STABILITY REGION OF THE DOUBLE-EWMA PREDICTOR-CORRECTOR CONTROLLER

1. Statement

A process with one output y and one recipe variable x is adjusted after every run. The controller keeps a level estimate a and a trend estimate D. With the deviation e(t) = y(t) − T from the target T, it works by

x(t) = [T − a(t−1) − D(t−1)]/b₀
a(t) = a(t−1) + D(t−1) + L₁ e(t)
D(t) = D(t−1) + L₂ e(t)

Here b₀ is the gain in the controller's model, b is the gain of the process, and r = b/b₀ is the gain ratio.

Stability. The loop is asymptotically stable if and only if

r L₁ > 0, r L₂ > 0 and r(2L₁ + L₂) < 4.

In the plane with coordinates r L₁ and r L₂ this is the interior of the triangle with corners (0, 0), (2, 0) and (0, 4).

Drift. If the loop is stable and the process drifts linearly by δ per run, the mean deviation tends to zero. The mean of D tends to δ/r, and the mean recipe moves by −δ/b per run in the limit.

2. Premises and conventions

(a) The process is linear in the recipe, with constant gain b:
y(t) = c + b x(t) + δt + n(t).
The intercept c and the drift δ per run are constants. The noise n(t) has mean zero.

(b) The output of run t is measured before the recipe of run t+1 is set, so there is no metrology delay. Each run is measured and each run is followed by an update.

(c) The parameters b, b₀, L₁ and L₂ are real and constant, and b₀ ≠ 0. The recipe is not limited or rounded. The starting estimates have finite means.

(d) Asymptotic stability means this: two loops that receive the same disturbances but start from different estimates (a, D) approach each other, so that the difference of their estimates tends to zero for every pair of starts.

The update rules are two exponentially weighted moving averages. By the recipe rule, b₀x(t) = T − a(t−1) − D(t−1), hence

y(t) − b₀x(t) = e(t) + a(t−1) + D(t−1).

Averaging this quantity with the predicted level gives

L₁[y(t) − b₀x(t)] + (1 − L₁)[a(t−1) + D(t−1)] = a(t−1) + D(t−1) + L₁e(t),

which is the level update. Averaging the observed step of the level with the old trend gives

L₂[y(t) − b₀x(t) − a(t−1)] + (1 − L₂)D(t−1) = D(t−1) + L₂e(t),

which is the trend update.

3. Proof of the stability region

Step 1: the deviation in terms of the estimates. Insert the recipe into the process equation:

e(t) = c + r[T − a(t−1) − D(t−1)] + δt + n(t) − T.

Collect the terms that do not depend on the estimates:

d(t) = c + (r − 1)T + δt.

Then

e(t) = d(t) + n(t) − r[a(t−1) + D(t−1)].   (1)

Step 2: the state matrix. Put (1) into the two updates:

a(t) = (1 − rL₁)[a(t−1) + D(t−1)] + L₁[d(t) + n(t)]
D(t) = −rL₂ a(t−1) + (1 − rL₂)D(t−1) + L₂[d(t) + n(t)].   (2)

For two loops with the same disturbances, the terms in d and n cancel in the difference. The difference v = (a, D) of the estimates therefore obeys v(t) = M v(t−1), where M has

first row: 1 − rL₁, 1 − rL₁
second row: −rL₂, 1 − rL₂.

After t runs, v(t) = Mᵗ v(0). The powers of a square matrix tend to zero if and only if all its eigenvalues have modulus below 1. The loop is thus stable exactly when both eigenvalues of M lie inside the unit circle.

Step 3: the characteristic polynomial. The trace of M is

p = 2 − r(L₁ + L₂).

Its determinant is

q = (1 − rL₁)(1 − rL₂) + rL₂(1 − rL₁) = 1 − rL₁.

The eigenvalues are the roots of

P(z) = z² − pz + q.   (3)

Step 4: a criterion for the roots. Both roots of a real polynomial P(z) = z² − pz + q have modulus below 1 if and only if

P(1) > 0, P(−1) > 0 and q < 1.   (4)

Necessity. Let both roots have modulus below 1. Their product is q, so |q| < 1 and in particular q < 1. On the real axis P has no zero at z ≥ 1 or at z ≤ −1, and it is positive for large |z|. By continuity P(1) > 0 and P(−1) > 0.

Sufficiency. Let (4) hold. If the roots are not real, they are complex conjugates, and the square of their modulus is q < 1. If they are real, call them z₁ and z₂. From P(1) = (1 − z₁)(1 − z₂) > 0 it follows that both are below 1 or both are above 1. In the second case q = z₁z₂ > 1, which contradicts (4). So both are below 1. From P(−1) = (1 + z₁)(1 + z₂) > 0 it follows that both are above −1 or both are below −1. In the second case again q > 1, a contradiction. So both lie between −1 and 1.

Step 5: the three inequalities. From (3),

P(1) = 1 − 2 + r(L₁ + L₂) + 1 − rL₁ = rL₂
P(−1) = 1 + 2 − r(L₁ + L₂) + 1 − rL₁ = 4 − r(2L₁ + L₂)
1 − q = rL₁.

The conditions (4) are therefore rL₂ > 0, r(2L₁ + L₂) < 4 and rL₁ > 0. This proves the stability region.

The edges of the triangle show how stability is lost. For rL₂ = 0, P(1) = 0 and one eigenvalue is 1: a constant difference of the estimates persists. For r(2L₁ + L₂) = 4, P(−1) = 0 and one eigenvalue is −1: a difference persists that changes sign at each run. For rL₁ = 0 with 0 < rL₂ < 4, q = 1 and |p| = |2 − rL₂| < 2, so the eigenvalues are a complex pair of modulus 1: an undamped oscillation persists.

4. Proof for the linear drift

Let the loop be stable. Then r ≠ 0. Take the mean of (1) and (2). Since the noise has mean zero, the means obey the same equations without n. From here to the end of Section 5, a, D, x and e denote means.

One solution of these equations is

a*(t) = d(t)/r, D* = δ/r.   (5)

To check it, note that d(t) = d(t−1) + δ. Hence a*(t−1) + D* = d(t)/r, and (1) gives e(t) = 0. The level update then requires a*(t) = a*(t−1) + D* = d(t)/r, which is true. The trend update requires that D* stay constant, which is also true.

Any other solution differs from (5) by a vector w(t) that obeys w(t) = M w(t−1). Since the loop is stable, w(t) tends to zero. By (1), the deviation is

e(t) = −r[w₁(t−1) + w₂(t−1)],   (6)

where w₁ and w₂ are the parts of w in a and in D. So e(t) tends to zero and D(t) tends to δ/r. On the solution (5) the recipe is x(t) = [T − d(t)/r]/b₀, which moves by −δ/(r b₀) = −δ/b per run. This proves the statement on the drift.

The accumulated deviation also follows. Summing the trend update over all runs gives D(∞) − D(0) = L₂ Σe(t). With D(0) = 0,

Σe(t) = δ/(rL₂), summed from t = 1 to infinity.   (7)

5. The transient after the onset of drift

Let the controller be settled on a process without drift, and let the drift start with run 1. Then a(0) = d(0)/r and D(0) = 0. Relative to (5) the start is w(0) = (0, −δ/r). Equation (6) gives

e(1) = δ.

One application of M gives w(1) = −(δ/r)(1 − rL₁, 1 − rL₂), so that

e(2) = δ[2 − r(L₁ + L₂)] = pδ.

By the Cayley–Hamilton theorem M² = pM − q·1, where 1 is the unit matrix. With (6) this yields

e(t+2) = p e(t+1) − q e(t).

For distinct roots z₁ and z₂ of (3), the solution with these two starting values is

e(t) = δ(z₁ᵗ − z₂ᵗ)/(z₁ − z₂).   (8)

Indeed each power satisfies the recursion, t = 1 gives δ, and t = 2 gives δ(z₁ + z₂) = pδ. Equation (8) needs r ≠ 0 but not stability.

The discriminant of (3) is

p² − 4q = r²(L₁ + L₂)² − 4rL₂.

If it is negative, the roots are ρ exp(±iθ) with ρ = √q and cos θ = p/(2ρ), 0 < θ < π. Then (8) becomes

e(t) = δ ρᵗ⁻¹ sin(tθ)/sin θ,   (9)

and |e(t)| is at most |δ|ρᵗ⁻¹/sin θ.

6. Consequences for the choice of weights

Sign of the gain. For positive weights the first two conditions reduce to r > 0. A model gain of the wrong sign makes the loop unstable for every pair of positive weights.

Tolerated gain error. For positive weights the loop is stable exactly for

0 < r < 4/(2L₁ + L₂).   (10)

If both weights are chosen freely with 0 < L₁ ≤ 1 and 0 < L₂ ≤ 1, then 2L₁ + L₂ is at most 3. Every such pair is stable if and only if 0 < r < 4/3. The bound is needed because L₁ = L₂ = 1 is one of the pairs.

Comparison with a single EWMA. Set D = 0 and omit the trend update. Then a(t) = a(t−1) + L₁e(t), and the mean deviation obeys

e(t+1) = (1 − rL₁)e(t) + δ.

This loop is stable if and only if 0 < rL₁ < 2. Its mean deviation then tends to δ/(rL₁), which is not zero for δ ≠ 0. With the same onset of drift, e(1) = δ and

e(t) = δ[1 − (1 − rL₁)ᵗ]/(rL₁).   (11)

For the same L₁ > 0, the single loop tolerates gain ratios up to 2/L₁, while (10) gives the smaller limit 2/(L₁ + L₂/2). The trend update removes the offset and narrows the range of tolerated gain ratios.

7. Numerical illustration: tungsten CMP with steady pad wear

The output y is the tungsten thickness removed in a polish of fixed duration, and the recipe variable x is the polishing pressure. The controller's model gain is set to b₀ = 10 nm/kPa. The process gain is an assumed b = 14 nm/kPa. Pad wear is modelled as an assumed loss of 3 nm of removal per run at fixed pressure, so δ = −3 nm. The results below are those of this model. The controller is settled before the wear starts with run 1, as in Section 5.

The gain ratio is r = 1.40. The weights are set to L₁ = 0.4 and L₂ = 0.2.

Stability. Here rL₁ = 0.560 and rL₂ = 0.280 are positive, and r(2L₁ + L₂) = 1.40 is below 4. The loop is stable. By (10) it stays stable for process gains up to, but not including, 40 nm/kPa.

Transient. The coefficients of (3) are p = 1.16 and q = 0.440. The discriminant is negative, so (9) applies with ρ = 0.663 and θ = 0.507 rad.

For contrast, consider two other controllers on the same process. The first is the single EWMA with the same L₁. The second is the double EWMA with L₁ = L₂ = 1, for which r(2L₁ + L₂) = 4.20 exceeds 4. Its eigenvalues are 0.348 and −1.15, and the second lies outside the unit circle.

The controller with the chosen weights lies well inside the stability triangle, while the one with L₁ = L₂ = 1 lies just beyond the sloping edge. Both are marked in the plane of rL₁ and rL₂ for r = 1.40. The line through the origin is the path of the chosen weights, L₁ = 0.4 and L₂ = 0.2, as r varies; it crosses the sloping edge at r = 4.

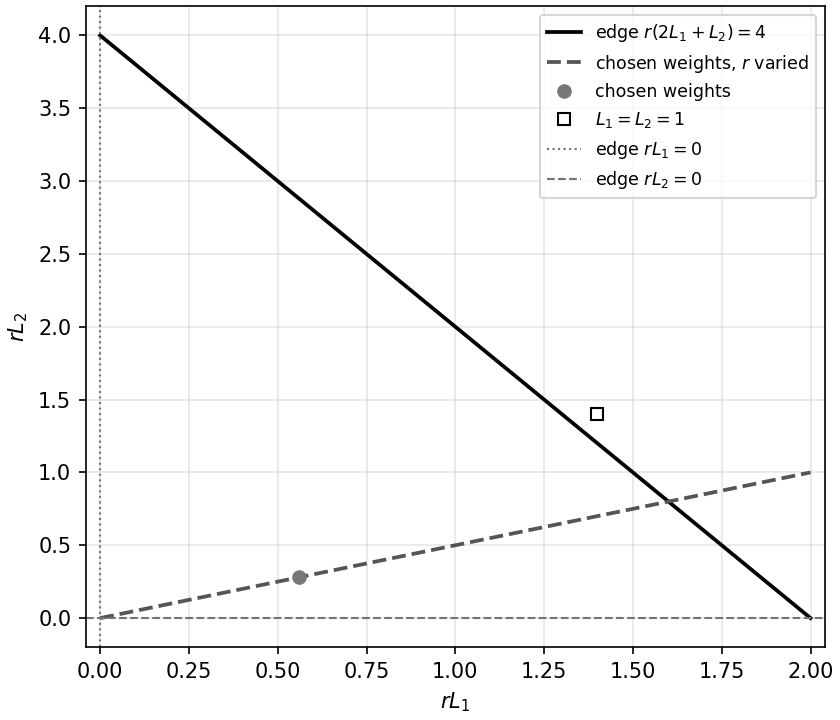

Mean deviation from target in nm, in the order: double EWMA with the chosen weights; single EWMA; double EWMA with L₁ = L₂ = 1.

Run 1: -3.00; -3.00; -3.00
Run 2: -3.48; -4.32; 2.40
Run 3: -2.72; -4.90; -3.12
Run 4: -1.62; -5.16; 3.46
Run 8: 0.28; -5.35; 6.06
Run 20: 0; -5.36; 31.87

With the chosen weights the deviation dies out. From run 15 on, its magnitude is bounded by 0.0197 nm, the value of the envelope of (9) at that run. By (7) the deviations of all runs add up to −10.7 nm. The trend estimate tends to δ/r = −2.14 nm per run, and the pressure rises in the limit by −δ/b = 0.214 kPa per run, which compensates the wear.

The single EWMA is stable too, but it retains an offset of δ/(rL₁) = −5.36 nm. The double EWMA with L₁ = L₂ = 1 diverges with alternating sign, although the single loop with L₁ = 1 would be stable at this gain ratio, since r = 1.40 is below 2.